# Optimal error rate for timing-error-tolerant supply scaling

## Model and conventions

An on-chip network router forwards packets at a fixed clock period. One operation is the forwarding of one packet.

- $V$: supply voltage. $C$: effective capacitance charged per operation. One operation draws the energy $CV^2$ from the supply.
- $p(V)$: probability that a packet reaches the receiving latch late. Every late arrival is detected.
- A late packet is retransmitted at the same supply with a longer time allowance, so the second transfer arrives on time.
- $r>0$: total cost of one recovery, counted in operations. It includes the retransmission and its control.

The mean energy per delivered packet is

$$E(V)=CV^2\,[1+r\,p(V)].$$

The late-arrival probability falls exponentially with supply:

$$p(V)=e^{-(V-V_0)/v},\qquad V\ge V_0,\quad v>0.$$

Here $V_0$ is the supply at which the exponential reaches 1. The restriction $V\ge V_0$ keeps $p$ a probability. The parameters $C$, $r$, $V_0$ and $v$ do not depend on $V$.

One condition is imposed on them:

$$r\,(V_0-2v)>2v. \tag{1}$$

Since $r>0$, it implies $V_0>2v$.

**Result.** The energy has its minimum over $V\ge V_0$ at an interior supply $V^*>V_0$, where

$$\boxed{\,p(V^*)=\frac{2v}{r\,(V^*-2v)}\,} \tag{2}$$

The right side is positive, so the best supply has a non-zero error rate. Because $V^*>V_0$, it also obeys

$$0<p(V^*)<\frac{2v}{r\,(V_0-2v)}.$$

The optimal error rate is therefore small whenever $r(V_0-2v)\gg 2v$.

## Route 1: slope of the energy

**Step 1. Differentiate.** The exponential gives $p'=-p/v$. Hence

$$E'(V)=2CV(1+rp)-\frac{CV^2rp}{v}
=\frac{CV}{v}\,\bigl[\,2v-g(V)\,\bigr],\qquad g(V)=r\,p(V)\,(V-2v).$$

The prefactor is positive, so the sign of $E'$ is the sign of $2v-g$.

**Step 2. Shape of $g$.** A second differentiation gives

$$g'(V)=\frac{r\,p(V)\,(3v-V)}{v}.$$

So $g$ rises for $V<3v$ and falls for $V>3v$. As $V\to\infty$, $g\to0$.

**Step 3. Count the crossings.** At the lower edge $p(V_0)=1$, so $g(V_0)=r(V_0-2v)>2v$ by (1).

- If $V_0<3v$, $g$ rises from $V_0$ to $3v$ and stays above $2v$ there.
- Beyond the larger of $V_0$ and $3v$, $g$ falls strictly from a value above $2v$ to zero.

Hence $g=2v$ at one point $V^*$, with $V^*>V_0$ and $V^*>3v$.

**Step 4. Identify the minimum.** $E'<0$ for $V_0\le V<V^*$ and $E'>0$ for $V>V^*$. The point $V^*$ is the unique minimum over $V\ge V_0$. The equation $g(V^*)=2v$ reads $r\,p(V^*)(V^*-2v)=2v$, which is (2).

**Step 5. Curvature.** At $V^*$ the bracket in $E'$ vanishes, so only its derivative contributes:

$$E''(V^*)=-\frac{CV^*}{v}\,g'(V^*)=\frac{2CV^*(V^*-3v)}{v\,(V^*-2v)}>0.$$

## Route 2: two inequalities, no derivative of the energy

**Step 1. A minimiser exists.** $E$ is continuous, and $E(V)>CV^2$. For $V\ge V_0\sqrt{1+r}$ this gives $E(V)>CV_0^2(1+r)=E(V_0)$. The search can be restricted to the closed interval from $V_0$ to $V_0\sqrt{1+r}$, where a continuous function attains its minimum. Let $V^*$ be any minimiser.

**Step 2. Replace the logarithm by a line.** Write $a(V)=r\,p(V)$. Minimising $E$ is the same as minimising

$$F(V)=\ln\frac{E(V)}{CV_0^2}=2\ln\frac{V}{V_0}+\ln[1+a(V)].$$

The inequality $\ln t\le t-1$, with $t=V/V^*$, gives $F(V)\le M(V)$, where

$$M(V)=2\ln\frac{V^*}{V_0}+2\left(\frac{V}{V^*}-1\right)+\ln[1+a(V)].$$

At $V=V^*$ the two functions agree. Therefore, for every $V\ge V_0$,

$$M(V)\ge F(V)\ge F(V^*)=M(V^*).$$

So $V^*$ also minimises $M$ over $V\ge V_0$.

**Step 3. Bound the remaining logarithm.** Set $w=2v/V^*$. Since $V^*\ge V_0>2v$, $0<w<1$. The weighted inequality of arithmetic and geometric means, with weights $1-w$ and $w$, gives

$$1+a=(1-w)\frac{1}{1-w}+w\,\frac{a}{w}\ \ge\ \left(\frac{1}{1-w}\right)^{1-w}\left(\frac{a}{w}\right)^{w}.$$

Equality holds if and only if $a/w=1/(1-w)$. Taking logarithms,

$$\ln(1+a)\ge w\ln a+H,\qquad H=-w\ln w-(1-w)\ln(1-w).$$

**Step 4. The supply cancels.** The exponential law gives $\ln a=\ln r-(V-V_0)/v$. Since $w=2v/V^*$, the linear term of $M$ is $wV/v$. Its sum with the remaining logarithm obeys

$$\frac{wV}{v}+\ln[1+a(V)]\ \ge\ \frac{wV}{v}+w\ln r-\frac{w(V-V_0)}{v}+H
= w\ln r+\frac{wV_0}{v}+H.$$

The right side does not contain $V$. It is a lower bound, reached if and only if

$$a(V)=\frac{w}{1-w}=\frac{2v}{V^*-2v}.$$

**Step 5. The bound is reached inside the range.** Let $u$ be the supply that solves this equality:

$$u=V_0+v\ln\frac{r\,(V^*-2v)}{2v}.$$

Since $V^*\ge V_0$, condition (1) makes the argument of the logarithm larger than 1. Hence $u>V_0$, and $u$ is the unique minimiser of $M$ over $V\ge V_0$. By Step 2, $V^*$ minimises $M$ as well, so $V^*=u$. The minimiser is therefore interior, and $r\,p(V^*)=2v/(V^*-2v)$, which is (2).

## What each route assumes

**Both routes** use the energy $CV^2(1+rp)$, constant $C$ and $r$, a recovery that is not late again, the range $V\ge V_0$, and condition (1).

**Route 1** uses the differentiability of $E$.

- The exponential over the whole range enters through the shape of $g$. It yields existence and uniqueness.
- The stationarity condition alone needs less. For any differentiable $p>0$ with $p'<0$, an interior minimum satisfies $2(1+rp)+Vrp'=0$. With the local scale $v_{\rm loc}=-p/p'$ taken at that minimum, this is (2) with $v$ replaced by $v_{\rm loc}$.

**Route 2** uses continuity and growth of $E$ for existence, then the two inequalities.

- It needs $\ln p$ to be linear in $V$ over the whole range, because the cancellation in Step 4 rests on it.
- It shows that every minimiser satisfies (2). Its steps do not count the minimisers; Route 1 does.

## Energy split and a router example

Equation (2) gives $1+rp(V^*)=V^*/(V^*-2v)$. Hence

$$E(V^*)=\frac{C\,V^{*3}}{V^*-2v},\qquad
\frac{r\,p(V^*)}{1+r\,p(V^*)}=\frac{2v}{V^*}.$$

The second relation is the share of the energy spent on recovery at the optimum.

Take a model router with assumed parameters $V_0=$ 0.6 V, $v=$ 20 mV and $r=$ 10. Condition (1) holds. Solving (2) together with the exponential law gives

- optimal supply: $V^*=$ 0.702 V;
- late packets: 0.604 %, or one in 166;
- recovery share of the energy: 5.70 %.

For comparison, set a target late-arrival probability of 10⁻⁹. The exponential law then requires the supply $V_0+v\ln(1/p)=$ 1.01 V. The table lists this supply, the optimum, and one step $v$ to either side of it.

| Supply | $V$ (V) | $p$ | $E/E(V^*)$ |
|---|---|---|---|
| $V^*-v$ | 0.682 | 0.0164 | 1.04 |
| $V^*$ | 0.702 | 0.00604 | 1 |
| $V^*+v$ | 0.722 | 0.00222 | 1.02 |
| target $p$ | 1.01 | 10⁻⁹ | 1.97 |

Below the optimum, added retransmissions outweigh the saving in $CV^2$. Above it, the rise in $CV^2$ outweighs the retransmissions avoided. In this model the optimum draws less energy per delivered packet than the supply set by the target probability.

The supply voltage $V$ is varied in the figure, which shows the energy per delivered packet and its two parts relative to $E(V^*)$, with $V_0=$ 0.6 V, $v=$ 20 mV and $r=$ 10 held fixed. Below $V^*$ the recovery part falls faster with supply than the first-transfer part rises; above $V^*$ the reverse holds. The total therefore has its minimum at $V^*$, where the recovery part is small but not zero.

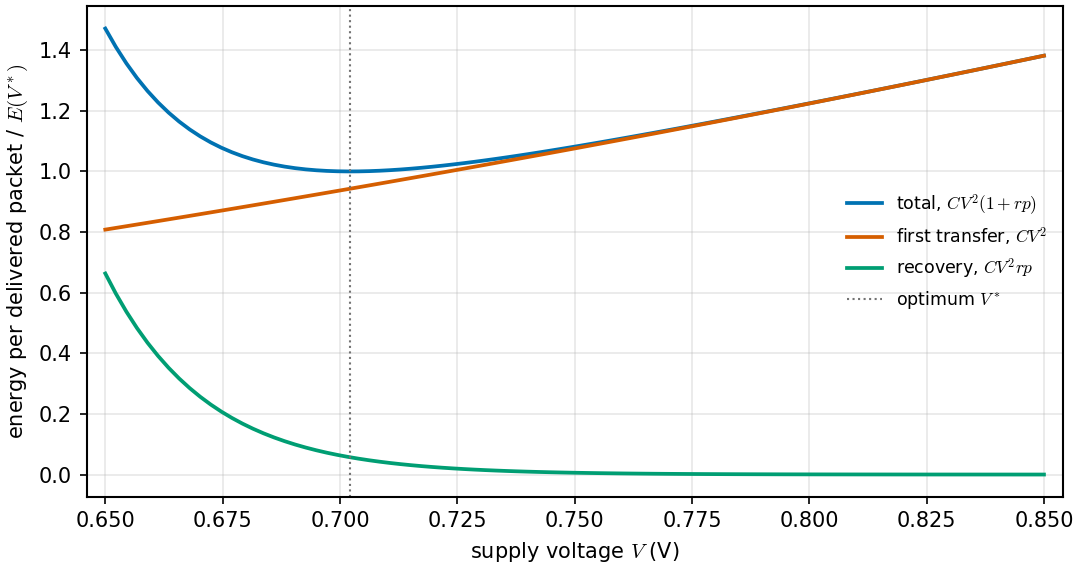

